# Is state-averaged MCSCF variational for each state, and does it matter how the states are mixed?

## Question

I am modelling two silicon dangling bonds that face each other across a vacancy in a gate oxide. Two electrons in two active orbitals give three singlets, one covalent and two ionic, and I optimise one set of orbitals for a weighted average of their energies.

The Rayleigh–Ritz principle speaks about the ground state. Does my average have a lower bound of its own? Can an ionic root fall below the level it is meant to describe? And if I replace the three states by orthonormal combinations of them, what happens to the average energy and density? I would like two independent proofs, with their assumptions.

## Answer

### Conventions and statement

Fix the nuclei, the electron number and the total spin (here a singlet). A finite orthonormal one-electron basis then gives an $N$-dimensional state space. On it the Hamiltonian $H$ is Hermitian, with orthonormal eigenvectors $\Psi_k$ and eigenvalues $E_1\le E_2\le\dots\le E_N$, counted with multiplicity. "Exact level" means one of these eigenvalues of full configuration interaction (CI).

A choice of orthonormal orbitals and of an active space selects an $n$-dimensional subspace $\mathcal V$. The matrix of $H$ in an orthonormal basis of $\mathcal V$ has orthonormal eigenvectors $\Theta_I$ and eigenvalues $\lambda_1\le\dots\le\lambda_n$, the **CI roots**. The roots depend on the orbitals, while the $E_k$ do not.

Take $M\le n$ orthonormal states $\Phi_I$ and weights $w_1\ge w_2\ge\dots\ge w_M\ge0$ that sum to 1, with $w_I=0$ for $I>M$. Define

$$\rho=\sum_{I=1}^M w_I|\Phi_I\rangle\langle\Phi_I|,\qquad \bar E=\operatorname{Tr}(\rho H)=\sum_{I=1}^M w_I\langle\Phi_I|H|\Phi_I\rangle .$$

State-averaged multiconfigurational self-consistent field theory (MCSCF) minimises $\bar E$ over the orbitals and over orthonormal $\Phi_I$ in $\mathcal V$. With $\hat E_{pq}=\sum_\sigma c^\dagger_{p\sigma}c_{q\sigma}$, the averaged one- and two-electron density matrices are

$$\gamma_{pq}=\operatorname{Tr}(\rho\,\hat E_{pq}),\qquad \Gamma_{pqrs}=\operatorname{Tr}\big[\rho\,(\hat E_{pq}\hat E_{rs}-\delta_{qr}\hat E_{ps})\big].$$

Three statements answer your questions.

**(A)** The average obeys the Gross–Oliveira–Kohn bound

$$\bar E\ \ge\ \sum_{I=1}^M w_IE_I .$$

**(B)** In any common set of orbitals, each CI root obeys the Hylleraas–Undheim–MacDonald bound

$$\lambda_I\ge E_I,\qquad I=1,\dots,n .$$

**(C)** If all $w_I=1/M$, then $\rho$, $\bar E$, $\gamma$ and $\Gamma$ are unchanged by any unitary mixing of the $M$ states.

### Route 1: expand in exact eigenstates and count

**Proof of (A).** For $m\le M$, consider the unweighted sum over the first $m$ states. Expanding each state in the $\Psi_k$ gives

$$S_m=\sum_{I=1}^m\langle\Phi_I|H|\Phi_I\rangle=\sum_k\nu_kE_k,\qquad \nu_k=\sum_{I=1}^m|\langle\Psi_k|\Phi_I\rangle|^2 .$$

Each $\Phi_I$ is normalised and the $\Psi_k$ are complete, so $\sum_k\nu_k=m$. The $\Phi_I$ are orthonormal, so Bessel's inequality applied to $\Psi_k$ gives $0\le\nu_k\le1$.

Subtract the $m$ lowest levels from $S_m$. Because $\sum_k\nu_k-m=0$, every energy in the difference may be measured from $E_m$:

$$S_m-\sum_{k=1}^mE_k=\sum_{k\le m}(1-\nu_k)(E_m-E_k)+\sum_{k>m}\nu_k(E_k-E_m).\tag{1}$$

Both factors in every term are non-negative, so $S_m\ge\sum_{k\le m}E_k$.

To bring in the weights, write $w_I=\sum_{m=I}^M(w_m-w_{m+1})$ and exchange the order of summation:

$$\bar E-\sum_{I=1}^Mw_IE_I=\sum_{m=1}^M(w_m-w_{m+1})\Big(S_m-\sum_{k=1}^mE_k\Big).\tag{2}$$

The ordering of the weights makes the first factor non-negative, and (1) does the same for the second. This proves (A).

Equations (1) and (2) also describe the case of equality. For each $m$ with $w_m>w_{m+1}$ and $E_{m+1}>E_m$, equality requires $\nu_k=0$ for all $k>m$. The first $m$ trial states then span the same space as the first $m$ exact states.

**Proof of (B).** Form a combination of the lowest $I$ CI eigenvectors,

$$X=\sum_{J=1}^Ix_J\Theta_J ,$$

and require it to be orthogonal to $\Psi_1,\dots,\Psi_{I-1}$. These are $I-1$ homogeneous linear conditions on $I$ unknowns, so a nonzero solution exists. Normalise it.

Since $X$ has no component along the first $I-1$ exact states,

$$\langle X|H|X\rangle=\sum_{k\ge I}|\langle\Psi_k|X\rangle|^2E_k\ \ge\ E_I .$$

The $\Theta_J$ are eigenvectors of one matrix built in one orbital set, so $\langle\Theta_J|H|\Theta_K\rangle=\lambda_J\delta_{JK}$. The same expectation value therefore satisfies

$$\langle X|H|X\rangle=\sum_{J\le I}|x_J|^2\lambda_J\ \le\ \lambda_I .$$

Together these give $E_I\le\lambda_I$.

**Proof of (C).** Let $\Phi'_I=\sum_J\Phi_JT_{JI}$ with $T$ a unitary $M\times M$ matrix. For equal weights,

$$\rho'=\frac1M\sum_{J,K}\Big(\sum_IT_{JI}T^*_{KI}\Big)|\Phi_J\rangle\langle\Phi_K|=\frac1M\sum_J|\Phi_J\rangle\langle\Phi_J|=\rho ,$$

because the inner sum is $\delta_{JK}$. Each of $\bar E$, $\gamma_{pq}$ and $\Gamma_{pqrs}$ is the trace of $\rho$ with a fixed operator, so each is unchanged.

### Route 2: differentiate, and locate zeros

**Proof of (A).** Any two orthonormal sets of $M$ states are related by a unitary transformation of the whole space. The unitary group in $N$ dimensions is compact and $\bar E$ is continuous on it, so $\bar E$ attains a minimum over all such sets.

Let $\rho$ be a minimiser, and move away from it along $\rho(s)=e^{sK}\rho\,e^{-sK}$ with $K$ anti-Hermitian. Cyclic invariance of the trace gives

$$\frac{d\bar E}{ds}\bigg|_{s=0}=\operatorname{Tr}\big([K,\rho]H\big)=\operatorname{Tr}\big(K[\rho,H]\big).\tag{3}$$

This must vanish for every $K$. The commutator $G=[\rho,H]$ is itself anti-Hermitian, so $K=G^\dagger$ is an allowed choice. It yields $\operatorname{Tr}(G^\dagger G)=0$, and hence

$$[\rho,H]=0 .$$

Commuting Hermitian operators have a common eigenbasis. The eigenvalues of $\rho$ are the weights, padded with zeros, so at the minimum

$$\bar E=\sum_{k=1}^Nw_{\pi(k)}E_k$$

for some permutation $\pi$.

Suppose that $j<k$ and that level $j$ carries a weight $w$ smaller than the weight $w'$ on level $k$. Exchanging the two changes the sum by $(w'-w)(E_j-E_k)\le0$. Finitely many such exchanges put the weights in descending order without raising the sum. The minimum is therefore at least $\sum_Iw_IE_I$, and the choice $\Phi_I=\Psi_I$ attains this value. This proves (A).

**Proof of (B).** Remove a single unit vector $v$ from the space, and let $H'$ be the matrix of $H$ in its orthogonal complement. In an orthonormal basis that ends with $v$, the matrix $H'$ is $H$ without its last row and column. Cramer's rule for the last diagonal element of $(z-H)^{-1}$ gives

$$f(z)=\frac{\det(z-H')}{\det(z-H)}=\langle v|(z-H)^{-1}|v\rangle=\sum_{k=1}^N\frac{|\langle\Psi_k|v\rangle|^2}{z-E_k}.\tag{4}$$

First let the $E_k$ be distinct and all the overlaps nonzero. Between poles the derivative of every term is negative, and $f$ falls from $+\infty$ just above $E_k$ to $-\infty$ just below $E_{k+1}$. Each of the $N-1$ gaps thus contains one zero. The polynomial $\det(z-H')$ has degree $N-1$, so these zeros are all the eigenvalues $E'_k$ of $H'$, and

$$E_k\le E'_k\le E_{k+1}.\tag{5}$$

If levels coincide or overlaps vanish, an arbitrarily small Hermitian change of $H$ splits the levels and makes the overlaps nonzero. Ordered eigenvalues are continuous functions of the matrix elements, so the weak inequalities (5) survive as that change goes to zero.

Now choose an orthonormal basis of the complement of $\mathcal V$ and remove its $N-n$ vectors one at a time. The last matrix is the CI matrix. Applying (5) at each step gives

$$E_I\le\lambda_I\le E_{I+N-n},\tag{6}$$

which contains (B).

**Proof of (C).** Every unitary mixing of the $M$ states can be written as $e^K$, with an anti-Hermitian $K$ that acts within their span and vanishes on its complement. The commutator $[K,\rho]$ then acts within that span too, with elements

$$\langle\Phi_I|[K,\rho]|\Phi_J\rangle=(w_J-w_I)K_{IJ}.\tag{7}$$

For equal weights they all vanish. Then $d\rho/ds=e^{sK}[K,\rho]e^{-sK}=0$ along the whole path, so $\rho$ is constant, and with it $\bar E$, $\gamma$ and $\Gamma$.

Conversely, if $w_I\ne w_J$, a generator with $K_{IJ}\ne0$ changes $\rho$. Equal weights are thus necessary and sufficient for $\rho$ to be invariant under all mixings of the $M$ states.

### What each route assumes

**Both routes** use one Hermitian Hamiltonian, orthonormal states, and levels and roots counted upward in the same spin sector. Neither uses optimised orbitals or a complete active space. The bounds therefore hold at every iteration of an orbital optimisation, and for any selection of configurations.

For (A), both need orthogonality and the ordering of the weights, as two examples with $E_2>E_1$ and $M=2$ show:

- Without orthogonality, take $\Phi_1=\Phi_2=\Psi_1$. The average is $E_1$, which is below the bound if $w_2>0$.
- With $w_1<w_2$, take $\Phi_1=\Psi_2$ and $\Phi_2=\Psi_1$. The average lies below $w_1E_1+w_2E_2$ by $(w_2-w_1)(E_2-E_1)$.

For (B), the weights play no part, but $\lambda_I$ must be the $I$-th eigenvalue of a CI matrix. Statement (A) does not require the states to diagonalise anything.

**Route 1** needs a spectral expansion, Bessel's inequality and the solvability of $I-1$ homogeneous equations in $I$ unknowns. It does not need finite $N$. Let $H$ be self-adjoint with a spectrum that begins with at least $M$ discrete eigenvalues, and let the trial states have finite energy expectation values. The sums over higher levels then include an integral over the continuum, whose contribution to (1) is again non-negative. So (A), and (B) for $I\le M$, also hold relative to the levels in a complete basis.

**Route 2** needs finite $N$, for the compactness of the unitary group and for the determinants. Its reference levels are therefore those of full CI in a finite basis. In return it gives the stationarity condition $[\rho,H]=0$, the upper limit in (6), and the converse of (C).

Either proof of (A) can be applied inside $\mathcal V$, with the CI matrix in place of $H$. At fixed orbitals, the minimum of $\bar E$ is then $\sum_Iw_I\lambda_I$. What remains of state-averaged MCSCF is the minimisation of this sum over the orbitals.

### A model of your two dangling bonds

Give each site, $L$ and $R$, a compact orbital $a$ and a diffuse orbital $b$, all four orthonormal. All the following parameters are assumed, so the results belong to the model:

- The orbital energies are 0 for $a$ and $\Delta=$ 4 eV for $b$.
- The coupling between $a$ and $b$ on one site is $-g$, with $g=$ 2 eV.
- The hopping between like orbitals on different sites is $-t$, with $t=$ 0.5 eV.
- The repulsion is diagonal in orbital products. It is $U_a=$ 5 eV for two electrons in the same compact orbital, $U_b=$ 2 eV for any other pair on one site, and zero between sites.

Singlets have symmetric spatial functions, so $N=10$. Diagonalising $H$ among them gives the exact levels.

Take the active orbitals $\chi_L=a_L\cos\theta+b_L\sin\theta$ and $\chi_R=a_R\cos\theta+b_R\sin\theta$, with $\theta$ as the single orbital parameter. Their one-electron energy and on-site repulsion are

$$\varepsilon=\Delta\sin^2\theta-g\sin2\theta,\qquad u=U_b+(U_a-U_b)\cos^4\theta .$$

The covalent and ionic singlet configurations are

$$C=\frac{\chi_L\chi_R+\chi_R\chi_L}{\sqrt2},\qquad Z_\pm=\frac{\chi_L\chi_L\pm\chi_R\chi_R}{\sqrt2}.$$

In the order $C,Z_+,Z_-$ the CI matrix is

$$\begin{pmatrix}2\varepsilon&-2t&0\\-2t&2\varepsilon+u&0\\0&0&2\varepsilon+u\end{pmatrix},$$

with roots

$$\lambda_{1,3}=2\varepsilon+\tfrac12\Big(u\mp\sqrt{u^2+16t^2}\Big),\qquad\lambda_2=2\varepsilon+u .$$

The eigenvectors are $\Theta_1=C\cos\eta+Z_+\sin\eta$, $\Theta_2=Z_-$ and $\Theta_3=-C\sin\eta+Z_+\cos\eta$, where $\tan2\eta=4t/u$ and $0<\eta<\pi/4$. The first is mainly covalent, the second ionic and the third mainly ionic. The equal-weight average is $2\varepsilon+2u/3$.

Compared with their full CI counterparts, the three roots and their equal-weight average lie higher at every $\theta$, as (B) and (A) require. The plot shows each excess against $\theta$, with $\Delta$, $g$, $t$, $U_a$ and $U_b$ fixed at the values above. The covalent root $\lambda_1$ comes closest to its level at 23.0 degrees, the ionic root $\lambda_2$ at 32.5 degrees and the average at 29.1 degrees, so no single choice of orbitals is best for all the states.

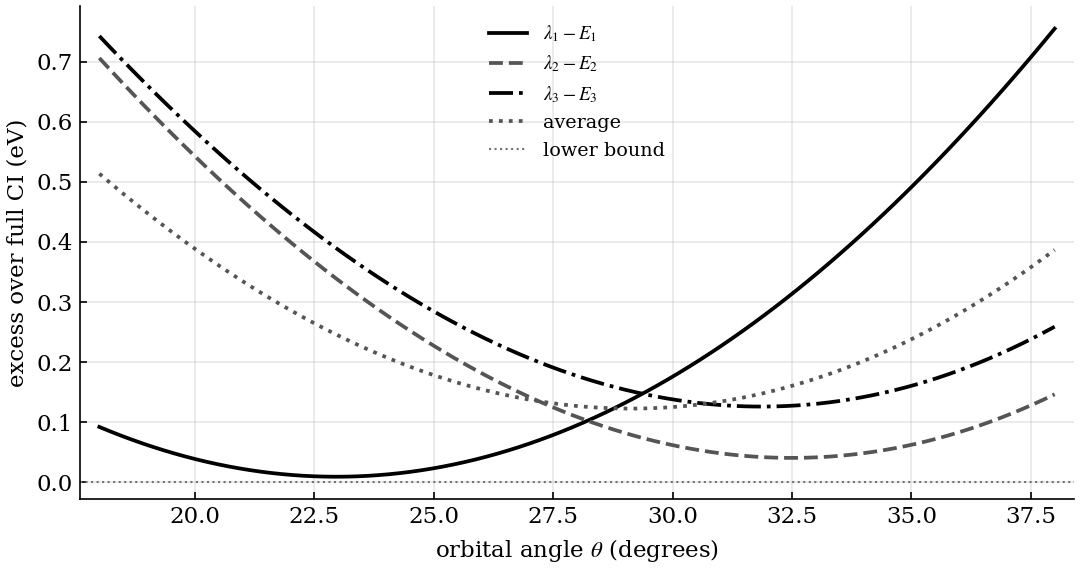

Minimising three different targets over $\theta$ gives the following energies, in eV.

| Target | $\theta$ (degrees) | Level 1 | Level 2 | Level 3 | Mean |
|---|---|---|---|---|---|
| $\lambda_1$ | 23.0 | -1.884 | 2.500 | 2.729 | 1.115 |
| Equal-weight average | 29.1 | -1.756 | 2.241 | 2.491 | 0.992 |
| $\lambda_2$ | 32.5 | -1.580 | 2.202 | 2.467 | 1.029 |
| Full CI | – | -1.894 | 2.161 | 2.339 | 0.869 |

The ionic root $\lambda_2$ selects a more diffuse orbital than the covalent root, and the averaged orbital lies between the two. Every root lies above its exact level, including $\lambda_2$ at its own minimum. The optimised average exceeds the exact mean by 0.123 eV.

**Mixing the states.** At the averaged orbitals, set

$$\Phi_1=\Theta_1\cos\varphi+\Theta_2\sin\varphi,\qquad\Phi_2=-\Theta_1\sin\varphi+\Theta_2\cos\varphi,\qquad\Phi_3=\Theta_3 .$$

The energy expectation value of the first state rises by $(\lambda_2-\lambda_1)\sin^2\varphi$, and that of the second falls by the same amount. The average changes by

$$\delta\bar E=(w_1-w_2)(\lambda_2-\lambda_1)\sin^2\varphi .$$

To follow the density, use the difference of site populations $D=\hat n_L-\hat n_R$. It obeys $DC=0$ and $DZ_\pm=2Z_\mp$, so its expectation values in the three states are $2\sin\eta\sin2\varphi$, the negative of this, and zero. Hence

$$\operatorname{Tr}(\rho D)=2(w_1-w_2)\sin\eta\,\sin2\varphi .$$

For $\varphi=\pi/4$ and weights $(\tfrac12,\tfrac13,\tfrac16)$, the average rises by 0.333 eV and acquires a population difference of 0.0809 electrons. For equal weights both changes vanish, although $\Phi_1$ by itself has a population difference of 0.485 electrons.

At this angle $\langle\Phi_2|H|\Phi_2\rangle$ is 0.242 eV, below the exact second level at 2.161 eV, while the equal-weight average still satisfies (A). An equal-weight optimisation cannot distinguish these mixed states from the CI eigenvectors. To obtain individual energies that obey (B), diagonalise $H$ within the span of the optimised states.